# Perpendicular polariser: is a sharp pulse safe below the static threshold?

I model a near-circular permalloy disk as a zero-temperature macrospin with easy axis $x$, $\mu_0H_k$ = 2 mT and a polariser along the film normal $z$. I assume $\mu_0M_s$ = 1 T, diameter 100 nm, thickness 3 nm, constant spin efficiency $\eta$ = 0.5 and damping $\alpha$ = 0.01. The magnetisation starts along $x$. Will it stay in its well if I switch on 0.105 mA abruptly and hold it?

---

## Answer

No. The attempt below says yes, and it is **wrong**.

### The wrong attempt

For the unit magnetisation $\mathbf m$ in the thin-film field $\mathbf H=H_km_x\hat{\mathbf x}-M_sm_z\hat{\mathbf z}$, take

$$\dot{\mathbf m}=-\gamma_0\,\mathbf m\times\mathbf H+\alpha\,\mathbf m\times\dot{\mathbf m}+\gamma_0a\,\mathbf m\times(\mathbf m\times\hat{\mathbf z}),\qquad a=\frac{\hbar\eta I}{2e\mu_0M_sV}.$$

Here $V$ is the volume, $e>0$, and $\gamma_0>0$ is $\mu_0$ times the gyromagnetic ratio's magnitude. Positive current pushes $\mathbf m$ towards $-z$. With azimuth $\phi$ measured from $x$,

$$\dot m_z=(1-m_z^2)\left[\gamma_0\left(\tfrac12H_k\sin2\phi-a\right)+\alpha\dot\phi\right],$$

$$\dot\phi=-\gamma_0m_z(M_s+H_k\cos^2\phi)-\frac{\alpha\dot m_z}{1-m_z^2}.$$

1. Apart from the poles $\mathbf m=\pm\hat{\mathbf z}$, static states require $m_z=0$ and $a=\tfrac12H_k\sin2\phi$.
2. These in-plane states disappear above $a=H_k/2$, that is, above $I_c=e\mu_0M_sVH_k/(\hbar\eta)$ = 0.114 mA.
3. The pulse has $i=I/I_c$ = 0.921, so a static state exists and the magnetisation settles there.

**Wrong answer:** it stays in its well, at $\phi$ = 33.6°, however weak the damping.

### The symptom

The energy balance contradicts this. For $H_k\ll M_s$, $\alpha\ll1$ and $|m_z|\ll1$, the second component equation becomes $\dot\phi=-\gamma_0M_sm_z$. Inserting it into the first gives a driven pendulum,

$$\psi''+\beta\psi'+\sin\psi=i,\qquad \psi=2\phi,\qquad \beta=\alpha\sqrt{M_s/H_k},$$

with primes denoting derivatives with respect to $\gamma_0\sqrt{M_sH_k}\,t$. The well lies at $\psi_s=\arcsin i$ and the barrier top at $\psi_u=\pi-\psi_s$. For a current step, integration from rest at $\psi=0$ gives

$$\tfrac12\psi'^2=K(\psi)-\beta\int_0^\psi\psi'\,d\psi,\qquad K(\psi)=i\psi-1+\cos\psi.$$

The "kinetic" term is the demagnetising energy of the tilt $m_z$. As $\alpha\to0$, the magnetisation reaches its supposed resting point with energy $K(\psi_s)$ = 0.468, while the remaining barrier is $K(\psi_s)-K(\psi_u)$ = 0.042. It goes over.

### The faulty line

Line 3 assumes that a state which exists is also reached. Lines 1 and 2 stand: for $\alpha>0$ the well is stable while $\cos\psi_s>0$, so an infinitely slow ramp follows it up to $I_c$. That **slow-ramp** threshold contains no damping constant.

### The mended derivation

Without damping, a step clears the barrier when $K(\psi_u)>0$. The threshold $i_0$ solves

$$i_0(\pi-\arcsin i_0)=1+\sqrt{1-i_0^2},$$

giving $i_0$ = 0.725. Damping removes energy, so this is a lower bound on the damped threshold.

For an upper bound, note that the motion cannot stall before $\psi_s$, where $i-\sin\psi>0$. Stalling between $\psi_s$ and $\psi_u$ requires a loss of at least $K(\psi_u)$, since $K$ decreases there. But $\psi'\le\sqrt{2K}$ caps the loss, so escape is guaranteed if

$$K(\psi_u)>\beta\int_0^{\psi_u}\sqrt{2K(\psi)}\,d\psi.$$

For your $\beta$ = 0.224, the two sides are equal at $i_1$ = 0.894. The step threshold lies between $i_0I_c$ and $i_1I_c$.

### Size of the error

For this model disk:

| Drive | Threshold (mA) | $I_c$ exceeds it by |
|---|---|---|
| Slow ramp | 0.114 | 0 |
| Step, $\alpha=0$ | 0.0826 | 38.0% |
| Step, $\alpha$ = 0.01 | between 0.0826 and 0.102 | between 11.8% and 38.0% |

Your 0.105 mA exceeds the upper bound, so the magnetisation clears the barrier. The net drive $i-\sin\psi$ then stays positive through $\psi=\pi$ and carries it across the hard axis.

The threshold current is plotted against the damping for this disk, with $\mu_0H_k$ = 2 mT and $\mu_0M_s$ = 1 T held fixed. The slow-ramp value $I_c$ does not depend on $\alpha$, while the step threshold lies between two bounds that close on 0.0826 mA as $\alpha\to0$. At $\alpha$ = 0.01 your pulse falls between the upper bound and $I_c$, where a slow ramp keeps the magnetisation in its well but a step throws it out.

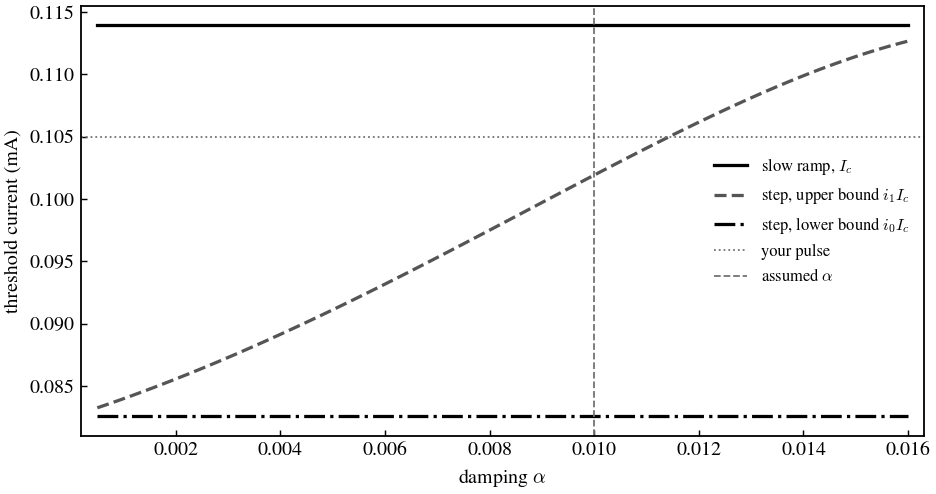

